## Problem: built-in volume ratio of a hydrogen screw pump

A screw pump draws hydrogen from an epitaxy tool and delivers it to an exhaust line. I want the ratio that minimises the power at the process point, and the ratio that minimises the peak power over a whole pumpdown.

**Data**

- Hydrogen flow during the process: $\dot n$ = 0.1 mol/s
- Gas temperature at the inlet: $T_1$ = 300 K
- Swept inlet volume per unit time: $S$ = 0.03 m³/s, the same at every inlet pressure
- Exhaust pressure: $p_2$ = 100 kPa
- Inlet pressure when idling: $p_i$ = 10 Pa
- Assumed constant heat-capacity ratio of the model gas: $\gamma$ = 1.4

**Premises and conventions.** All pressures are absolute. The gas is ideal. Each chamber fills to a volume $V$ at the inlet pressure $p_1$, closes, and shrinks isentropically to $V/r$, where $r\ge 1$ is the built-in volume ratio. It then opens to the exhaust, reaches $p_2$ at fixed volume, and is emptied completely at $p_2$. I set leakage, clearance volume, friction and flow resistance to zero. Work done by the rotors on the gas counts as positive, and "power" means this gas work per unit time.

**Find**

1. the inlet pressure during the process;
2. the work per unit intake volume, $w(r)$;
3. the ratio that minimises the process power, and that power;
4. the power near ultimate vacuum;
5. the ratio that minimises the largest power met between $p_1=p_2$, where the pumpdown starts, and $p_1\to 0$.

## Solution

### 1. Inlet pressure

Without leakage, the pump removes the volume flow $S$ at inlet conditions. The ideal-gas law gives

$$p_1=\frac{\dot n R T_1}{S}.$$

With the data, $p_1$ = (0.1 mol/s)(8.314 J/(mol K))(300 K)/(0.03 m³/s) = 8.31 kPa. The pressure ratio across the pump is $p_2/p_1$ = 12.0.

### 2. Work per intake volume

I follow one chamber through its cycle.

- **Filling.** The gas pushes on the rotors at constant $p_1$ while the volume grows from 0 to $V$. The work on the gas is $-p_1V$.
- **Internal compression.** The pressure follows $p=p_1(V/v)^\gamma$, so the work is

$$\int_{V/r}^{V}p_1\left(\frac{V}{v}\right)^{\gamma}dv=p_1V\,\frac{r^{\gamma-1}-1}{\gamma-1}.$$

- **Opening.** Gas crosses the port until the chamber is at $p_2$. The volume is fixed, so the rotors do no work in this step.
- **Emptying.** The rotors push out the volume $V/r$ against $p_2$. The work is $p_2V/r$.

I add the four terms and divide by $V$:

$$w(r)=\frac{p_2}{r}-p_1+p_1\,\frac{r^{\gamma-1}-1}{\gamma-1},\qquad P=S\,w(r).$$

The unit of $w$ is Pa = J/m³, and multiplication by m³/s gives W.

As a check, I compute the area of the same cycle by integrating volume over pressure:

$$w=\int_{p_1}^{p_1r^\gamma}\left(\frac{p_1}{p}\right)^{1/\gamma}dp+\frac{p_2-p_1r^\gamma}{r}.$$

For $r$ = 2.32, a ratio that returns in part 5, numerical integration gives 43.1 kJ/m³, and the formula for $w(r)$ gives 43.1 kJ/m³.

### 3. Best ratio at the process point

The derivative is

$$\frac{dw}{dr}=-\frac{p_2}{r^2}+p_1r^{\gamma-2}=\frac{p_1}{r^2}\left(r^\gamma-\frac{p_2}{p_1}\right).$$

For $p_1<p_2$ it is negative below one value of $r$ and positive above it. That value is therefore the minimum:

$$r_*=\left(\frac{p_2}{p_1}\right)^{1/\gamma}.$$

At $r_*$ the internal compression ends at $p_1r_*^\gamma=p_2$, so the pressures already match when the port opens. Inserting $p_2/r_*=p_1r_*^{\gamma-1}$ into $w$ gives

$$w(r_*)=\frac{\gamma}{\gamma-1}\,p_1\left[\left(\frac{p_2}{p_1}\right)^{(\gamma-1)/\gamma}-1\right].$$

The numbers are $r_*$ = 5.91 and $w(r_*)$ = 30.1 kJ/m³. The power is (0.03 m³/s)(30.1 kJ/m³) = 0.904 kW.

A pump without internal compression has $r=1$ and $w=p_2-p_1$. At the same process point it takes 2.75 kW.

### 4. Near ultimate vacuum

I collect the terms in $p_1$:

$$w=\frac{p_2}{r}+p_1B(r),\qquad B(r)=\frac{r^{\gamma-1}-1}{\gamma-1}-1.$$

At fixed $r$, the second term vanishes as $p_1\to0$, and

$$P\to\frac{S\,p_2}{r}.$$

What remains is the work of pushing out gas that has flowed back from the exhaust. A larger $r$ reduces it because the chamber is smaller when it opens.

For the pump with $r=r_*$ from part 3, the limit is (0.03 m³/s)(100 kPa)/5.91 = 0.508 kW. At the idle pressure of 10 Pa, the full formula lies above this limit by 0.094 %. Here $r_*$ stays at its process value, since the ratio is built into the rotors.

### 5. Ratio for the smallest peak power

At fixed $r$, $w$ is linear in $p_1$, so its largest value over the pumpdown lies at one end of the pressure range. The slope $B(r)$ increases with $r$ and changes sign where $r^{\gamma-1}=\gamma$:

$$r_0=\gamma^{1/(\gamma-1)}.$$

- For $r\le r_0$ the slope is negative or zero. The peak is the vacuum limit $Sp_2/r$, which falls as $r$ grows.
- For $r\ge r_0$ the slope is positive or zero. The peak is at $p_1=p_2$ and equals $Sp_2[1/r+B(r)]$. Its derivative, $Sp_2(r^\gamma-1)/r^2$, is positive, so this peak rises with $r$.

The two branches meet at $r_0$, which therefore gives the smallest peak. For the assumed $\gamma$, $r_0$ = 2.32. Since $B(r_0)=0$, the power is $Sp_2/r_0$ = 1.29 kW at every inlet pressure in the range.

The power $P$ is plotted against the built-in ratio $r$ at the start of the pumpdown, at the process point and in the vacuum limit, with $S$ = 0.03 m³/s, $p_2$ = 100 kPa and $\gamma$ = 1.4 held fixed. All three curves cross at $r_0$: to its left the vacuum limit is the highest, to its right the starting power. The process curve has its shallow minimum farther right, at $r_*$, where the starting power is already well above its value at $r_0$.

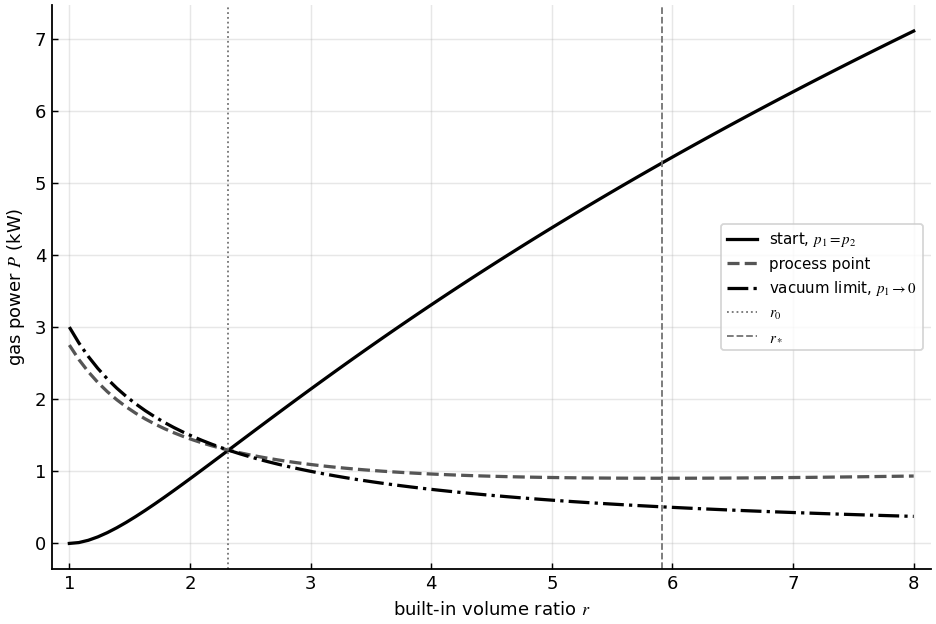

The three choices compare as follows:

| Built-in ratio | Power at $p_1=p_2$ (kW) | Power at process point (kW) | Power for $p_1\to0$ (kW) |
|---|---:|---:|---:|
| 1 | 0 | 2.75 | 3 |
| $r_0$ = 2.32 | 1.29 | 1.29 | 1.29 |
| $r_*$ = 5.91 | 5.27 | 0.904 | 0.508 |

The high starting power in the last row comes from over-compression. With $p_1=p_2$, the chamber reaches $p_2r_*^\gamma$ = 1200 kPa before it opens to an exhaust at 100 kPa.

## Answer

At the process inlet pressure of 8.31 kPa, the least power is 0.904 kW, with a built-in ratio of 5.91. If the same pump must also start at exhaust pressure with full displacement, that ratio demands 5.27 kW at the start. The ratio 2.32 holds the demand at 1.29 kW throughout, at the price of 0.390 kW more at the process point. I would take $r_*$ if process energy decides and $r_0$ if the peak gas power decides. These figures belong to the lossless model with the assumed $\gamma$.